# The Gelfand–Yaglom theorem for coupled fluctuations

## Conventions and statement

Let $\eta(t)\in\mathbb R^n$ be the deviation from a classical path on $0\le t\le T$, with $\eta(0)=\eta(T)=0$. The coordinates are scaled to a common mass $m$. For a potential $V$, the second variation of the action is
$$
S_2=\frac m2\int_0^T\left(\dot\eta^{\mathsf T}\dot\eta-\eta^{\mathsf T}W(t)\,\eta\right)dt,\qquad W_{ab}=\frac1m\,\partial_a\partial_bV ,
$$
where the derivatives are taken on the path. The matrix $W(t)$ is real, symmetric and continuous. Define the Dirichlet operators $L=-d^2/dt^2-W$ and $L_0=-d^2/dt^2$, and the $n\times n$ matrix solution
$$
Y''+WY=0,\qquad Y(0)=0,\qquad Y'(0)=I .
$$

The theorem states
$$
\frac{\det L}{\det L_0}=\frac{\det Y(T)}{T^n}. \tag{1}
$$
If also $\det Y(t)\neq0$ for $0<t\le T$, the fluctuation factor $F=\int\mathcal D\eta\,e^{iS_2/\hbar}$ is
$$
F=\left(\frac{m}{2\pi i\hbar}\right)^{n/2}\frac1{\sqrt{\det Y(T)}},\qquad i^{-n/2}=e^{-i\pi n/4}. \tag{2}
$$
For $n=1$ these are $y(T)/T$ and $\sqrt{m/(2\pi i\hbar\,y(T))}$.

The ratio in (1) needs a definition, because each determinant alone is a divergent product. The first derivation defines it as a limit of lattice determinants, the second as the Fredholm determinant $\det(1-L_0^{-1}W)$. Both give the right side of (1), so the two definitions agree.

## First derivation: time slicing

**The finite integral.** Put $\varepsilon=T/N$, $t_j=j\varepsilon$, $W_j=W(t_j)$ and $\eta_0=\eta_N=0$. The sliced factor is
$$
F_N=\left(\frac{m}{2\pi i\hbar\varepsilon}\right)^{nN/2}\int\prod_{j=1}^{N-1}d^n\eta_j\;
\exp\left(\frac{im}{2\hbar\varepsilon}\,\eta^{\mathsf T}A\,\eta\right).
$$
Here $A$ has $(N-1)\times(N-1)$ blocks: $2I-\varepsilon^2W_j$ on the diagonal, $-I$ beside it, and zero elsewhere. For positive definite $A$ of dimension $k$ and $a>0$, diagonalisation gives
$$
\int d^kx\,e^{ia\,x^{\mathsf T}Ax}=\left(\frac{i\pi}{a}\right)^{k/2}(\det A)^{-1/2}.
$$
With $a=m/(2\hbar\varepsilon)$ and $k=n(N-1)$, all but one of the $N$ slice factors cancel:
$$
F_N=\left(\frac{m}{2\pi i\hbar}\right)^{n/2}\left(\varepsilon^n\det A\right)^{-1/2}. \tag{3}
$$

**The determinant as an initial-value problem.** Define matrices by
$$
Y_0=0,\quad Y_1=\varepsilon I,\quad Y_{j+1}=(2I-\varepsilon^2W_j)Y_j-Y_{j-1}. \tag{4}
$$
By (4), $A$ maps the block column $(Y_1,\dots,Y_{N-1})$ to $(0,\dots,0,Y_N)$. Let $U$ be the identity with its first block column replaced by $(Y_1,\dots,Y_{N-1})$. It is block lower triangular, so $\det U=\det Y_1=\varepsilon^n$.

The product $AU$ has first block column $(0,\dots,0,Y_N)$, and its other columns are those of $A$. Move the first block column to the last place. This costs the sign $(-1)^{n^2(N-2)}=(-1)^{n(N-2)}$. The result is block lower triangular, with $N-2$ diagonal blocks $-I$ followed by $Y_N$. Its determinant is $(-1)^{n(N-2)}\det Y_N$. The signs cancel, and
$$
\varepsilon^n\det A=\det Y_N. \tag{5}
$$
No intermediate $Y_j$ had to be invertible.

**The limit.** With $P_j=(Y_{j+1}-Y_j)/\varepsilon$, the recursion (4) becomes
$$
P_0=I,\qquad P_j=P_{j-1}-\varepsilon W_jY_j,\qquad Y_{j+1}=Y_j+\varepsilon P_j .
$$
The pair $(Y(t_j),Y'(t_j))$ satisfies the same relations up to a remainder $o(\varepsilon)$ per step, uniformly in $j$, because $W$ is continuous. One step enlarges an existing error by at most a factor $1+C\varepsilon$, with $C$ set by the bound on $W$. The accumulated error is therefore at most $e^{CT}N\,o(\varepsilon)$ up to a constant factor, which tends to zero. Hence $Y_N\to Y(T)$. For $W=0$ the recursion gives $Y_N=TI$, so (5) yields
$$
\frac{\det A[W]}{\det A[0]}=\frac{\det Y_N}{T^n}\longrightarrow\frac{\det Y(T)}{T^n}.
$$
This is (1).

**Positivity.** Block elimination of $A$ produces the symmetric pivots
$$
D_1=2I-\varepsilon^2W_1,\qquad D_j=2I-\varepsilon^2W_j-D_{j-1}^{-1}.
$$
By (4), $D_j=Y_{j+1}Y_j^{-1}=I+\varepsilon P_jY_j^{-1}$. Choose a small fixed $\delta$. For $t_j\le\delta$, summing the recursion gives $Y_j=t_j(I+O(\delta^2))$ and $P_j=I+O(\delta^2)$, so $D_j=I+j^{-1}(I+O(\delta^2))$ is positive definite. For $t_j>\delta$, the condition $\det Y(t)\ne0$ and the convergence just shown bound $Y_j^{-1}$, so $D_j=I+O(\varepsilon)$ is positive definite for small $\varepsilon$. Thus $A$ is positive definite for large $N$, (3) applies, and its limit is (2).

## Second derivation: varying the strength of $W$

**A Fredholm determinant.** Let $L_g=L_0-gW$ with complex $g$, and let $Y_g$ solve $Y_g''+gWY_g=0$ with $Y_g(0)=0$, $Y_g'(0)=I$. The eigenvalues of $L_0$ are $k^2\pi^2/T^2$, each $n$-fold, so
$$
\operatorname{Tr}L_0^{-1}=n\sum_{k=1}^\infty\frac{T^2}{k^2\pi^2}=\frac{nT^2}{6}.
$$
Thus $L_0^{-1}$ is trace class. Since $W$ is bounded, $L_0^{-1}W$ is trace class too, and $\Delta(g)=\det(1-gL_0^{-1}W)$ is an entire function of $g$ with $\Delta(0)=1$. Near $g=0$,
$$
\frac{d}{dg}\ln\Delta=-\operatorname{Tr}\left(L_g^{-1}W\right)=-\int_0^T\operatorname{tr}\left[G_g(s,s)W(s)\right]ds, \tag{6}
$$
where $G_g$ is the continuous kernel of $L_g^{-1}$.

**The kernel.** Let $C_g$ solve the same equation as $Y_g$ with $C_g(0)=I$, $C_g'(0)=0$. Omit the index $g$ on $C$ and $Y$ for the moment, and set
$$
M=\begin{pmatrix}C&Y\\C'&Y'\end{pmatrix},\qquad J=\begin{pmatrix}0&I\\-I&0\end{pmatrix}.
$$
Symmetry of $W$ makes $M^{\mathsf T}JM$ constant and equal to $J$, which implies $MJM^{\mathsf T}=J$. Its blocks give
$$
YC^{\mathsf T}-CY^{\mathsf T}=0,\qquad Y'C^{\mathsf T}-C'Y^{\mathsf T}=I .
$$
Therefore
$$
K(t,s)=Y(t)C(s)^{\mathsf T}-C(t)Y(s)^{\mathsf T}
$$
solves the homogeneous equation in $t$, with $K(s,s)=0$ and $\partial_tK(t,s)|_{t=s}=I$.

The equation $L_gu=f$ reads $u''+gWu=-f$. Its solution with $u(0)=0$ is
$$
u(t)=Y(t)v-\int_0^tK(t,s)f(s)\,ds .
$$
The condition $u(T)=0$ fixes $v=Y(T)^{-1}\int_0^TK(T,s)f(s)\,ds$. Reading off the kernel at equal times, where $K(s,s)=0$, gives
$$
G_g(s,s)=Y_g(s)\,Y_g(T)^{-1}K(T,s). \tag{7}
$$
Near $g=0$ the inverse exists because $Y_0(T)=TI$.

**The same derivative from $Y$.** The matrix $Z=\partial_gY_g$ obeys $Z''+gWZ=-WY_g$ with $Z(0)=Z'(0)=0$, so
$$
Z(T)=-\int_0^TK(T,s)W(s)Y_g(s)\,ds .
$$
Using $\partial_g\ln\det Y_g(T)=\operatorname{tr}[Y_g(T)^{-1}Z(T)]$, the cyclic property of the trace and (7),
$$
\frac{d}{dg}\ln\det Y_g(T)=-\int_0^T\operatorname{tr}\left[G_g(s,s)W(s)\right]ds .
$$
This equals (6). The functions $\Delta(g)$ and $\det Y_g(T)/T^n$ both equal 1 at $g=0$, so they coincide near $g=0$. Both are entire, the second because the coefficients of its linear differential equation are entire in $g$. They therefore coincide for every $g$, and $g=1$ gives (1).

**The prefactor.** On an interval $[0,t]$, the lowest Dirichlet eigenvalue of $L$ is at least $\pi^2/t^2-\max\|W\|$, which is positive for small $t$. It varies continuously with $t$. It can vanish only if some nonzero solution $Y(\cdot)v$ vanishes at $t$, which requires $\det Y(t)=0$. Under the condition of (2), $L$ is therefore positive on $[0,T]$.

Expand $\eta$ in the normalised sine functions $\sqrt{2/T}\sin(k\pi t/T)$ with $k\le K$. The Jacobian does not contain $W$. The ratio of the Gaussian integral to its value at $W=0$ is the inverse square root of the truncated determinant of $1-L_0^{-1/2}WL_0^{-1/2}$. As $K\to\infty$ this determinant tends to $\det(1-L_0^{-1}W)$. Multiplication by the free-particle factor $(m/(2\pi i\hbar T))^{n/2}$ gives (2).

## What each route assumes

Both routes use a real, symmetric, continuous $W$, Dirichlet ends and a common mass. Both need $\det Y(t)\ne0$ on $0<t\le T$ for (2), but not for (1).

- **Time slicing** assumes the short-time kernel with its factor $(m/(2\pi i\hbar\varepsilon))^{n/2}$, and defines the determinant ratio on the lattice. It derives the normalisation of $F$, including the free case. The determinant identity (5) does not use the symmetry of $W$.
- **Varying the strength** assumes the theory of trace-class operators and defines the ratio as a Fredholm determinant. Symmetry of $W$ enters through $MJM^{\mathsf T}=J$. For $F$ it takes two further premises: a measure independent of $W$, and the free-particle factor.

## A stretch–bend model in a gate oxide

Consider a model of a hydrogen atom bound at a defect in a gate oxide, with stretch coordinate $x$, bend coordinate $y$ and
$$
V=\frac m2\left(\Omega_s^2x^2+\Omega_b^2y^2+\kappa xy^2\right).
$$
An applied force $f(t)$ adds $-f\cdot(x,y)$ to the potential and is chosen so that $x_c=0$, $y_c=b\sin^2(\pi t/T)$ is a classical path. Being linear in the coordinates, this term does not enter $W$. Hence
$$
W(t)=\begin{pmatrix}\Omega_s^2&\kappa b\sin^2(\pi t/T)\\ \kappa b\sin^2(\pi t/T)&\Omega_b^2\end{pmatrix}.
$$

The assumed parameters are $m=$ 1 amu, $\hbar\Omega_s=$ 400 meV, $\hbar\Omega_b=$ 100 meV, $\hbar\sqrt{\kappa b}=$ 300 meV and $T=$ 4 fs. With $w_s=(\Omega_sT)^2$, $w_b=(\Omega_bT)^2$ and $c=\kappa bT^2$, they give $w_s=$ 5.91, $w_b=$ 0.369 and $c=$ 3.32. The largest eigenvalue of $T^2W(t)$ on the path is
$$
\frac{w_s+w_b}2+\sqrt{\frac{(w_s-w_b)^2}4+c^2}=7.47,
$$
which is below $\pi^2$. So $L$ is positive on every $[0,t]$ with $t\le T$, and (2) applies.

**By modes.** Without coupling, (1) factorises into two scalar problems with $y(T)=\sin(\Omega T)/\Omega$. With coupling,
$$
\frac{\det Y(T)}{T^2}=\frac{\sin\sqrt{w_s}}{\sqrt{w_s}}\,\frac{\sin\sqrt{w_b}}{\sqrt{w_b}}\,\lim_{K\to\infty}\frac{\det H_K(c)}{\det H_K(0)},
$$
$$
H_K(c)=\begin{pmatrix}D-w_sI&-cS\\-cS&D-w_bI\end{pmatrix},\qquad D_{kl}=k^2\pi^2\delta_{kl},
$$
$$
S_{kl}=\tfrac12\delta_{kl}-\tfrac14\delta_{|k-l|,2}+\tfrac14\delta_{k+l,2}.
$$
Here $S_{kl}$ is the matrix element of $\sin^2(\pi t/T)$ between normalised sine functions. With $K=$ 10, the ratio $\det Y(T)/T^2$ is 0.2092; without coupling it is 0.2522.

**By slices.** Equation (5) gives $\det Y_N/T^2=\det A/N^2$. With $N=$ 50 this is 0.2091, which differs from the mode value by 0.023 percent.

The mode value gives $\det Y(T)=$ 3.35 fs² and
$$
|F|=\frac{m}{2\pi\hbar\sqrt{\det Y(T)}}=13.7\ \text{Å}^{-2}.
$$
The phase of $F$ is $-\pi/2$, since $n=2$. In this model the coupling lowers $\det Y(T)$ and so raises $|F|$.

$\hbar\sqrt{\kappa b}$ is varied in the plot of $\det Y(T)/T^2$ from the mode formula, with $\hbar\Omega_s=$ 400 meV, $\hbar\Omega_b=$ 100 meV, $T=$ 4 fs and $K=$ 10 held fixed. The ratio stays close to its uncoupled value for weak coupling and then falls ever more steeply.

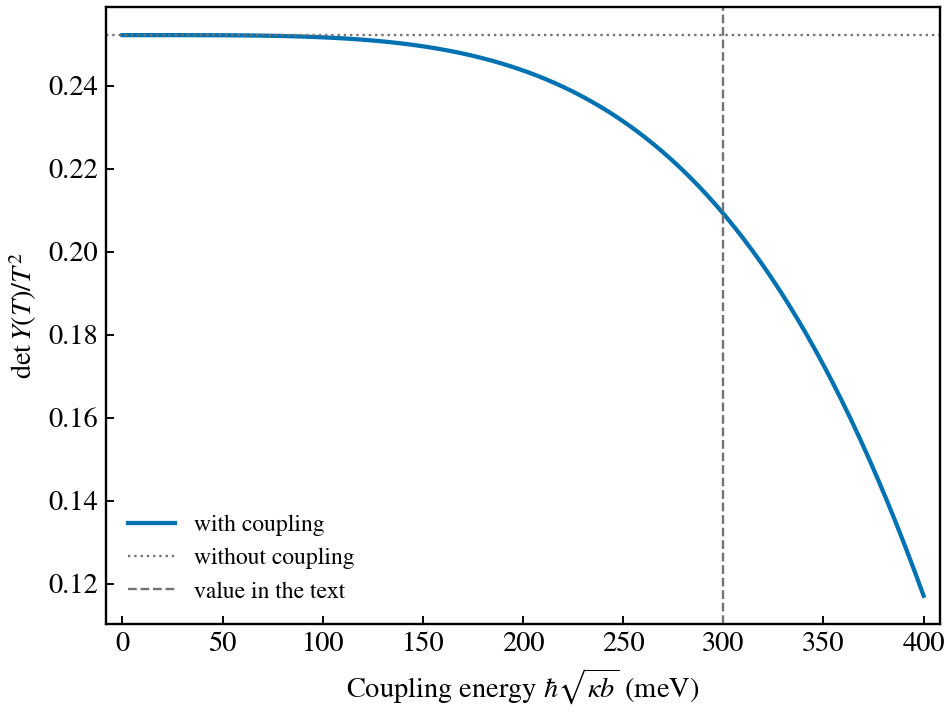

